**Sensitivity of the tunnel field to radius in a tapered hole**

A cylindrical gate-all-around cell has a channel of outer radius $R$, a conformal dielectric of thickness $t$ and a gate that begins at the hole radius $a=R+t$. With $x=t/R$ and a fixed voltage $V$ across the dielectric, the field magnitude $E$ at the channel surface obeys

$$S(x)\equiv\left(\frac{\partial\ln E}{\partial\ln R}\right)_{V,t}=-1+\frac{x}{(1+x)\ln(1+x)},\qquad S(x)\to-\frac{x}{2}\quad(x\to0).$$

The surface field is the same in all cells along the taper if the program voltage follows $d\ln V=-S\,d\ln R$.

**Premises.** The dielectric has one uniform permittivity and holds no charge. The channel surface is an equipotential at zero, the gate is at $V>0$, and the work-function difference is set to zero, so that $V$ is also the program voltage. Each cell is treated as a straight coaxial cylinder with its local radius, so that the potential depends on the distance $r$ from the axis alone.

## Problem 1. The field at the channel surface

Find the field in the dielectric, and its values at the channel and at the gate.

**Solution.** The field magnitude is

$$E(r)=\frac{V}{r\ln(1+x)},\qquad E\equiv E(R)=\frac{V}{R\ln(1+t/R)},\qquad E(a)=\frac{E}{1+x}.$$

*Proof.* Without charge and with uniform permittivity, the potential $\phi$ satisfies Laplace's equation,

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=0 .$$

Hence $r\,d\phi/dr=C$ is constant, and $\phi(R)=0$ gives $\phi=C\ln(r/R)$. The condition $\phi(R+t)=V$ fixes $C=V/\ln(1+t/R)$. The field magnitude is $d\phi/dr=C/r$. Setting $r=R$ gives the surface value, and setting $r=a=R(1+x)$ gives the gate value.

## Problem 2. The sensitivity to channel radius

Find the fractional change of $E$ per fractional change of $R$ at fixed $V$ and $t$.

**Solution.** The sensitivity is

$$S(x)=-1+\frac{x}{(1+x)\ln(1+x)} .$$

*Proof.* The logarithm of the surface field is

$$\ln E=\ln V-\ln R-\ln\big[\ln(1+x)\big].$$

At fixed $t$, $x=t/R$ gives $dx/d\ln R=-x$. The last term therefore contributes

$$-\frac{1}{\ln(1+x)}\cdot\frac{1}{1+x}\cdot(-x)=+\frac{x}{(1+x)\ln(1+x)},$$

and the term $-\ln R$ contributes $-1$. The first contribution comes from the logarithm that shrinks as $R$ grows; the second comes from the factor $1/R$.

## Problem 3. Sign, bounds and thin-dielectric limit

Show that a smaller radius raises the field, and find $S$ for small $x$.

**Solution.** For every $x>0$,

$$-1<S(x)<0,\qquad \frac{dS}{dx}<0,$$

and for small $x$

$$S(x)=-\frac{x}{2}+\frac{5x^2}{12}+O(x^3).$$

*Proof.* Differentiating the result of Problem 2 gives

$$\frac{dS}{dx}=\frac{\ln(1+x)-x}{(1+x)^2\ln^2(1+x)} .$$

Since $\ln(1+x)=\int_0^x ds/(1+s)<x$, the derivative is negative. For the expansion, multiply out

$$(1+x)\ln(1+x)=(1+x)\left(x-\frac{x^2}{2}+\frac{x^3}{3}-\dots\right)=x\left(1+\frac{x}{2}-\frac{x^2}{6}+\dots\right).$$

The reciprocal of the bracket is $1-x/2+x^2/6+x^2/4+\dots=1-x/2+5x^2/12+\dots$, and subtracting 1 gives $S$. Thus $S$ starts from 0 at $x=0$ and decreases, so $S<0$. The fraction $x/[(1+x)\ln(1+x)]$ is positive, so $S>-1$.

The full sensitivity falls steadily from zero and runs between its one-term and two-term expansions, which depart from it on opposite sides as $x$ grows. All three are plotted against $x=t/R$, up to a dielectric as thick as the channel radius, with $S$ taken at fixed $V$ and $t$.

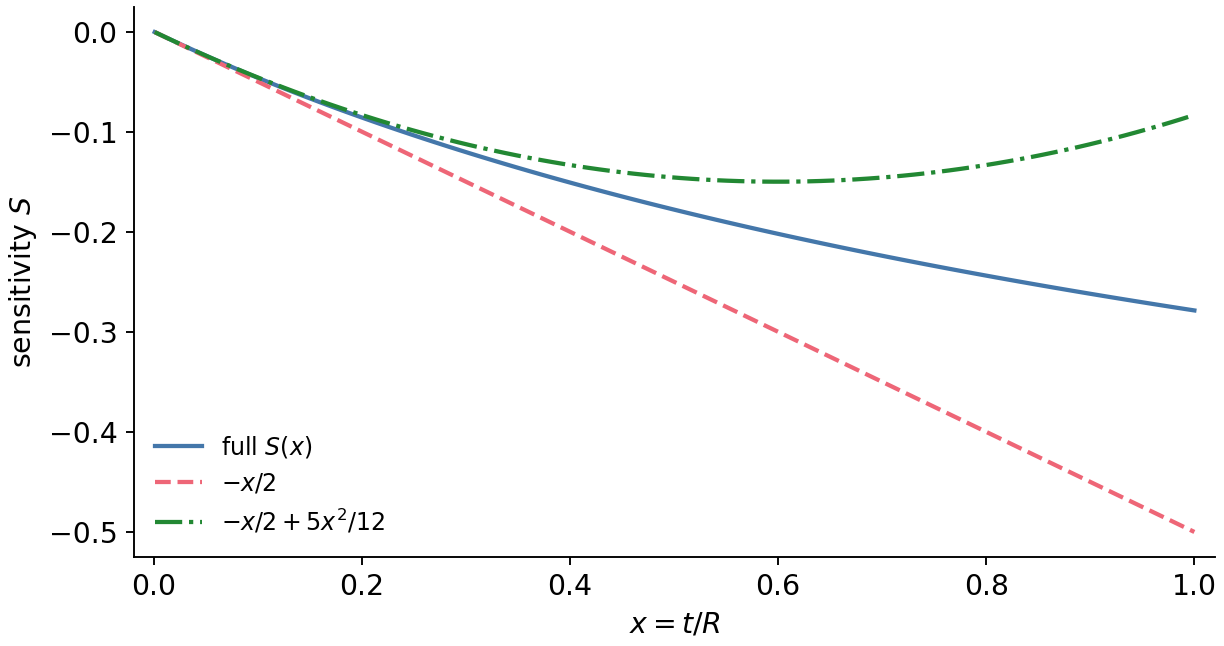

## Problem 4. The sensitivity to hole radius

A taper is specified through the hole radius $a$. Express the sensitivity in terms of $a$ at fixed $V$ and $t$.

**Solution.** The sensitivity to hole radius is larger in magnitude by the factor $a/R$:

$$\left(\frac{\partial\ln E}{\partial\ln a}\right)_{V,t}=(1+x)\,S(x)=-(1+x)+\frac{x}{\ln(1+x)} .$$

*Proof.* A conformal dielectric has the same $t$ at each depth, so $dR=da$. Therefore

$$d\ln R=\frac{da}{R}=\frac{a}{R}\,d\ln a=(1+x)\,d\ln a .$$

Multiplying $S$ by $1+x$ gives the result. Its leading term for small $x$ is again $-x/2$, because the factor $1+x$ tends to 1.

## Problem 5. The compensating program voltage

Find the voltage that holds the surface field at a chosen value $E_0$ for any radius. Relate it to the field change that it removes.

**Solution.** The required voltage and its slope are

$$V(R)=E_0R\ln\left(1+\frac tR\right),\qquad \frac{dV}{dR}=E_0\left[\ln(1+x)-\frac{x}{1+x}\right]>0 .$$

If a change of radius at fixed voltage would change the field by the fraction $\delta$, the voltage must change by the fraction

$$\frac{\Delta V}{V}=-\frac{\delta}{1+\delta}=-\delta+O(\delta^2).$$

The two fractional changes are thus equal and opposite to first order. The two logarithmic changes are equal and opposite for a step of any size.

*Proof.* Solving the surface field of Problem 1 for $V$ at $E=E_0$ gives $V(R)$. The product rule, with $dx/dR=-x/R$, gives the slope. It is positive because the integrand of $\int_0^x ds/(1+s)$ exceeds $1/(1+x)$ for $s<x$. The slope also grows with $x$, since the derivative of its bracket is $x/(1+x)^2$.

At fixed radius $E\propto V$. A field that has become $(1+\delta)E_0$ returns to $E_0$ when the voltage is multiplied by $1/(1+\delta)$. Subtracting 1 gives $\Delta V/V$, and taking the logarithm gives $\Delta\ln V=-\ln(1+\delta)$.

## Problem 6. A finite step in radius

Two cells with the same $V$ and $t$ have channel radii $R_n<R_w$. Bound the ratio of their surface fields by the sensitivities at the two ends.

**Solution.** With $x_n=t/R_n$ and $x_w=t/R_w$,

$$|S(x_w)|\ln\frac{R_w}{R_n}<\ln\frac{E_n}{E_w}<|S(x_n)|\ln\frac{R_w}{R_n}.$$

*Proof.* Integrating the definition of $S$ from $R_n$ to $R_w$ gives

$$\ln\frac{E_n}{E_w}=\int_{R_n}^{R_w}|S(t/R)|\,\frac{dR}{R}.$$

By Problem 3, $|S|$ increases with $x$ and hence decreases with $R$. Its value inside the interval lies between the two end values, which gives the bounds.

## Problem 7. The joint between two stacked decks

In a model array the hole of each deck narrows downwards. At the joint, the wide top of the lower deck's hole meets the narrow bottom of the upper deck's hole. The hole radii on the two sides are 60 nm and 45 nm, and the dielectric is 20 nm thick on both. Both cells first receive 18 V. Find the field mismatch, the voltage that removes it, and the voltage slope on each side of the joint.

**Solution.** The narrow cell has a surface field 10.4 % above that of the wide cell. Lowering its program voltage to 16.3 V, a change of −9.40 %, makes the two surface fields equal.

| Quantity | Wide cell, lower deck | Narrow cell, upper deck |
|---|---:|---:|
| Channel radius $R$ (nm) | 40 | 25 |
| $x=t/R$ | 0.500 | 0.800 |
| $S(x)$ | −0.178 | −0.244 |
| Surface field at equal voltage (V/nm) | 1.11 | 1.22 |
| Program voltage after correction (V) | 18 | 16.3 |
| Surface field after correction (V/nm) | 1.11 | 1.11 |
| Gate-side field after correction (V/nm) | 0.740 | 0.617 |
| Slope $dV/dR$ at the common field (V/nm) | 0.0801 | 0.159 |

*Proof.* Subtracting $t$ from each hole radius gives $R$, and Problem 1 gives the fields at equal voltage. Equal surface fields require, by Problem 5,

$$\frac{V_n}{V_w}=\frac{R_n\ln(1+t/R_n)}{R_w\ln(1+t/R_w)} .$$

With $V_w$ kept at its first value, this yields $V_n$, a reduction of 1.69 V.

The logarithmic field mismatch is 0.09867. The bounds of Problem 6 are 0.08361 from the wide side and 0.1146 from the narrow side. The finite formula for $V_n$ therefore replaces the product of one local sensitivity and the whole step.

Three consequences follow for the voltage profile along the string.

1. **The joint needs a voltage step.** Since $V(R)$ increases with $R$, the program voltage falls on the way down the upper deck, rises by 1.69 V across the joint, and falls again down the lower deck.
2. **A common trim leaves the mismatch.** Multiplying both voltages by one factor multiplies both fields by that factor, so $E_n/E_w$ stays the same.
3. **The narrow side needs the steeper correction.** Per nanometre of radius, its voltage slope is 1.99 times that of the wide side.

The correction equalises the field at the channel surface, and with it any injection rate per area that depends on this field alone. The gate-side field is $E/(1+x)$ by Problem 1. At equal $E$ it stays lower in the narrow cell, which has the larger $x$.